PHASE ERROR OF AN ETCHED MASK STEP FROM FDTD GRID DISPERSION

Conventions. Fields vary in time as exp(−iωt), so a forward wave is exp(ikz) and its phase grows with z. The grid is a Yee grid with cubic cells of edge Δ and time step Δt. Media are homogeneous, lossless, nonmagnetic and have a fixed permittivity ε. In a medium of refractive index n the speed is v = c/n and the true wavenumber is k = ω/v. The numerical wavenumber, which the grid produces at the same ω, is q. The local Courant ratio is S = vΔt/Δ, and N = 2π/(kΔ) is the number of cells per wavelength in the medium. The vacuum wavelength is λ, and k₀ = 2π/λ.

PROBLEM 1. The dispersion relation of the grid

A plane wave travels along the grid axis z with field components Ex and Hy. Derive the relation between ω and q.

Solution.
The fields do not vary along x and y, so all differences in these directions vanish. With cell index j and time index m, the remaining Yee updates are

μ₀ [H(j+½, m+½) − H(j+½, m−½)]/Δt = −[E(j+1, m) − E(j, m)]/Δ
ε [E(j, m+1) − E(j, m)]/Δt = −[H(j+½, m+½) − H(j−½, m+½)]/Δ

Write the second line also for the preceding time step and subtract. The right side then contains the time differences of H at j+½ and j−½, which the first line expresses through E. Since v² = 1/(εμ₀), the result is

E(j, m+1) − 2E(j, m) + E(j, m−1) = S² [E(j+1, m) − 2E(j, m) + E(j−1, m)]

Insert E(j, m) = exp(iqjΔ − iωmΔt). For any angle θ,

exp(iθ) − 2 + exp(−iθ) = −4 sin²(θ/2)

The left side therefore gives −4 sin²(ωΔt/2) times E, and the right side gives −4S² sin²(qΔ/2) times E. Hence

sin²(ωΔt/2) = S² sin²(qΔ/2)

PROBLEM 2. The numerical wavenumber

Let 0 < S < 1 and N ≥ π. Solve for q, show that it is real, and decide whether the numerical wave is slower or faster than the true one.

Solution.
Define a = kΔ/2 = π/N, so that 0 < a ≤ 1. Because ω = vk, the time angle is

ωΔt/2 = vkΔt/2 = Sa

For the forward wave the positive root applies:

sin(qΔ/2) = sin(Sa)/S
q = (2/Δ) arcsin[sin(Sa)/S]

From sin(Sa) < Sa it follows that sin(Sa)/S < a ≤ 1. The arcsine is therefore real, and the wave travels without numerical damping.

The sine is strictly concave between 0 and a and vanishes at 0. Hence sin(Sa) > S sin a, which gives

sin(qΔ/2) > sin a

Both angles lie between 0 and π/2, where the sine increases. Therefore qΔ/2 > a, that is, q > k. The numerical phase velocity ω/q is smaller than v, and the wave collects too much phase over a given distance.

PROBLEM 3. Expansion for a fine grid

Expand q/k in powers of 1/N at fixed S, up to the second correction. Explain the sign of the S² term in the first correction.

Solution.
Let s = sin(Sa)/S. The sine series gives

s = a − S²a³/6 + S⁴a⁵/120 + O(a⁷)

The arcsine series is

arcsin s = s + s³/6 + 3s⁵/40 + O(s⁷)

with s³ = a³ − S²a⁵/2 + O(a⁷) and s⁵ = a⁵ + O(a⁷). Collect the powers.

Coefficient of a³: −S²/6 + 1/6 = (1 − S²)/6
Coefficient of a⁵: S⁴/120 − S²/12 + 3/40 = (1 − S²)(9 − S²)/120

Since q/k = (arcsin s)/a and a = π/N,

q/k = 1 + π²(1 − S²)/(6N²) + π⁴(1 − S²)(9 − S²)/(120N⁴) + O(1/N⁶)

The leading fractional error is thus

f = π²(1 − S²)/(6N²)

and the second correction divided by the first is (9 − S²)π²/(20N²).

The two parts of f have separate origins. The central difference in space replaces q by

(2/Δ) sin(qΔ/2) ≈ q[1 − (qΔ)²/24]

The central difference in time replaces ω by

(2/Δt) sin(ωΔt/2) ≈ ω[1 − (ωΔt)²/24]

The dispersion relation equates the first quantity to the second divided by v. With ωΔt = SkΔ this reads

q[1 − (qΔ)²/24] ≈ k[1 − S²(kΔ)²/24]

To leading order q may be replaced by k inside the bracket, so q/k ≈ 1 + (1 − S²)(kΔ)²/24. This equals 1 + f, because kΔ = 2π/N. The space difference raises q and the time difference lowers it. For S < 1 the space difference prevails.

PROBLEM 4. Spurious phase over a thickness

A wave crosses a thickness d, a whole number of cells, in a medium of index n ≥ 1. The whole grid shares one Δ and one Δt, and S₀ = cΔt/Δ < 1 is the Courant ratio of vacuum. Find the spurious phase ψ(n) to leading order and show its dependence on n.

Solution.
The numerical phase is qd and the true phase is kd. Hence

ψ = (q − k)d = f kd = kd π²(1 − S²)/(6N²)

The quantities in this formula belong to the medium:

k = nk₀
N = λ/(nΔ)
S = S₀/n

The second line gives π²/N² = n²(k₀Δ)²/4. Therefore

f = (k₀Δ)²(n² − S₀²)/24
ψ(n) = k₀d (k₀Δ)² n(n² − S₀²)/24

For n > 1 the local ratio S is smaller than S₀. Using S₀ in place of S would put the factor 1 − S₀² where 1 − S₀²/n² belongs, and would make ψ too small.

PROBLEM 5. Spurious phase difference of an etched step

A step of depth d is etched into a transparent plate of index n > 1. Between the planes z = 0 and z = d, one path runs through the plate material and the other through the etched opening, which has index 1. Treat each path as a plane wave in a homogeneous medium; reflections and sidewalls are not part of the model. Find the spurious part δφ of the phase difference, material minus opening, and its ratio to the true phase difference φ₀.

Solution.
The true phase difference is

φ₀ = (n − 1)k₀d

The grid adds ψ(n) to the first path and ψ(1) to the second. The difference is

δφ = ψ(n) − ψ(1) = k₀d (k₀Δ)² [n³ − 1 − S₀²(n − 1)]/24

With n³ − 1 = (n − 1)(n² + n + 1) this becomes

δφ = (n − 1)k₀d (k₀Δ)² (n² + n + 1 − S₀²)/24

and the ratio is

δφ/φ₀ = (k₀Δ)²(n² + n + 1 − S₀²)/24

Both are positive, so the grid makes the step appear optically too deep. The ratio exceeds the fractional error f of the material by (n + 1)(k₀Δ)²/24. Subtracting the phase of the opening reduces the true phase by a larger fraction than it reduces the spurious phase.

A true step with the additional depth

δd = d δφ/φ₀

would have the same phase difference as the numerical step.

PROBLEM 6. Removing the leading error with two grids

The phase difference is computed with cells Δ and again with cells Δ/2, at the same S₀ and the same d. Combine the results φ(Δ) and φ(Δ/2) so that the leading error cancels, and find the sign of the remainder on a sufficiently fine grid.

Solution.
The function arcsin[sin(Sa)/S] is odd in a, so q/k contains even powers of a alone. At fixed S₀ and n, a is proportional to Δ. Hence

φ(Δ) = φ₀ + AΔ² + BΔ⁴ + O(Δ⁶)
φ(Δ/2) = φ₀ + AΔ²/4 + BΔ⁴/16 + O(Δ⁶)

Four times the second line minus the first contains no Δ² term. Division by 3 gives

φ* = [4φ(Δ/2) − φ(Δ)]/3 = φ₀ − BΔ⁴/4 + O(Δ⁶)

For the sign of B, take the second correction of Problem 3 and multiply it by kd. With S = S₀/n and a = nk₀Δ/2, each path contributes a term proportional to

n(n² − S₀²)(9n² − S₀²)

For n ≥ 1 and S₀ < 1 all three factors are positive and increase with n. The contribution of the material therefore exceeds that of the opening, and B > 0. On a sufficiently fine grid φ* lies slightly below φ₀.

PROBLEM 7. A fused silica step

A model of a fused silica phase-shift mask has a step 244 nm deep. The vacuum wavelength is 248 nm and the cell edge is 4 nm. The index of the plate is an assumed n = 1.5, the vacuum Courant ratio is an assumed S₀ = 0.5, and the opening has index 1. All results below are those of this model.

(a) Find N, S and f for both paths.
(b) Find the spurious phase of each path and of the step.
(c) Compare the step error with the closed form of Problem 2.
(d) Apply the two-grid combination.
(e) Find the smallest number of equal cells over the depth that keeps the spurious phase difference below 0.1°.

Solution.

(a) The depth holds d/Δ = 61 cells, a whole number, so both planes fall on grid nodes.

Plate:
N = λ/(nΔ) = 41.3
S = S₀/n = 0.333
f = π²(1 − S²)/(6N²) = 8.56 × 10⁻⁴

Opening:
N = λ/Δ = 62
S = S₀ = 0.5
f = 3.21 × 10⁻⁴

Both values of N exceed π and both values of S lie below 1, as Problem 2 requires.

(b) The true phase in the plate is nk₀d = 9.273 rad, and in the opening it is k₀d = 6.182 rad. Multiplication by f gives the spurious phases:

Plate: ψ(n) = 0.00794 rad = 0.455°
Opening: ψ(1) = 0.00198 rad = 0.114°
Step: δφ = ψ(n) − ψ(1) = 0.00595 rad = 0.341°

The true phase difference is φ₀ = 177.10°, so the relative error is δφ/φ₀ = 0.193 %. It corresponds to an additional depth δd = 0.470 nm.

Two mistakes are to be recognised here. Quoting the plate error alone gives 0.455° and overstates the error of the step. Using S₀ for S in the plate gives 0.384° for ψ(n), which is too small.

(c) The dispersion relation without expansion gives

q = (2/Δ) arcsin[(n/S₀) sin(S₀k₀Δ/2)]

for the plate, and the same expression with n = 1 for the opening. The resulting spurious phase difference is 0.3421°, against 0.3410° from the leading term. The closed form is larger by 0.31 %. This excess comes from the higher terms of the series, the first of which is positive by Problem 6.

(d) Halving the cell edge to 2 nm at the same S₀ gives 122 cells over the depth. The closed form yields

φ(Δ) = 177.4388°
φ(Δ/2) = 177.1821°
φ* = [4φ(Δ/2) − φ(Δ)]/3 = 177.0965°

The true value is φ₀ = 177.0968°. The combination lies below it by 2.6 × 10⁻⁴°, with the sign found in Problem 6. Its error is smaller in magnitude than that of the finer grid alone, which is 0.0853°.

The error of the two-grid combination falls more steeply with decreasing Δ than the error of either single grid, as Δ⁴ instead of Δ² on fine grids. The plot shows the magnitudes of the three errors from the closed form against the cell edge Δ of the coarser grid, for d = 244 nm, λ = 248 nm, n = 1.5 and S₀ = 0.5. The curves are drawn continuously, although only cell edges that divide d into whole cells belong to an actual grid.

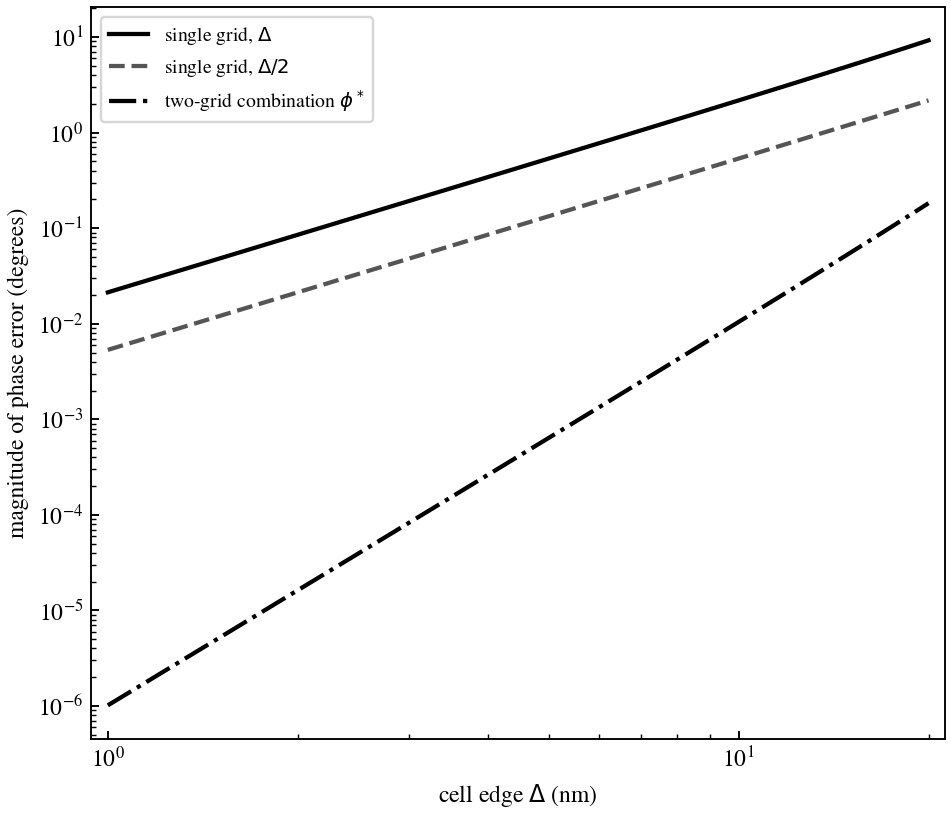

(e) At fixed S₀ the leading error is proportional to Δ², hence to 1/M² for M cells over the depth. With the error from (b) at 61 cells, the condition is

M > 61 × √(0.3410/0.1) = 112.65

The smallest whole number is M = 113, with cell edge d/M = 2.159 nm. The closed form confirms the choice: it gives 0.09947° for this M and 0.1013° for one cell fewer, which misses the limit.

Final result: for the model step on the 4 nm grid, the spurious phase difference from grid dispersion is +0.341° to leading order.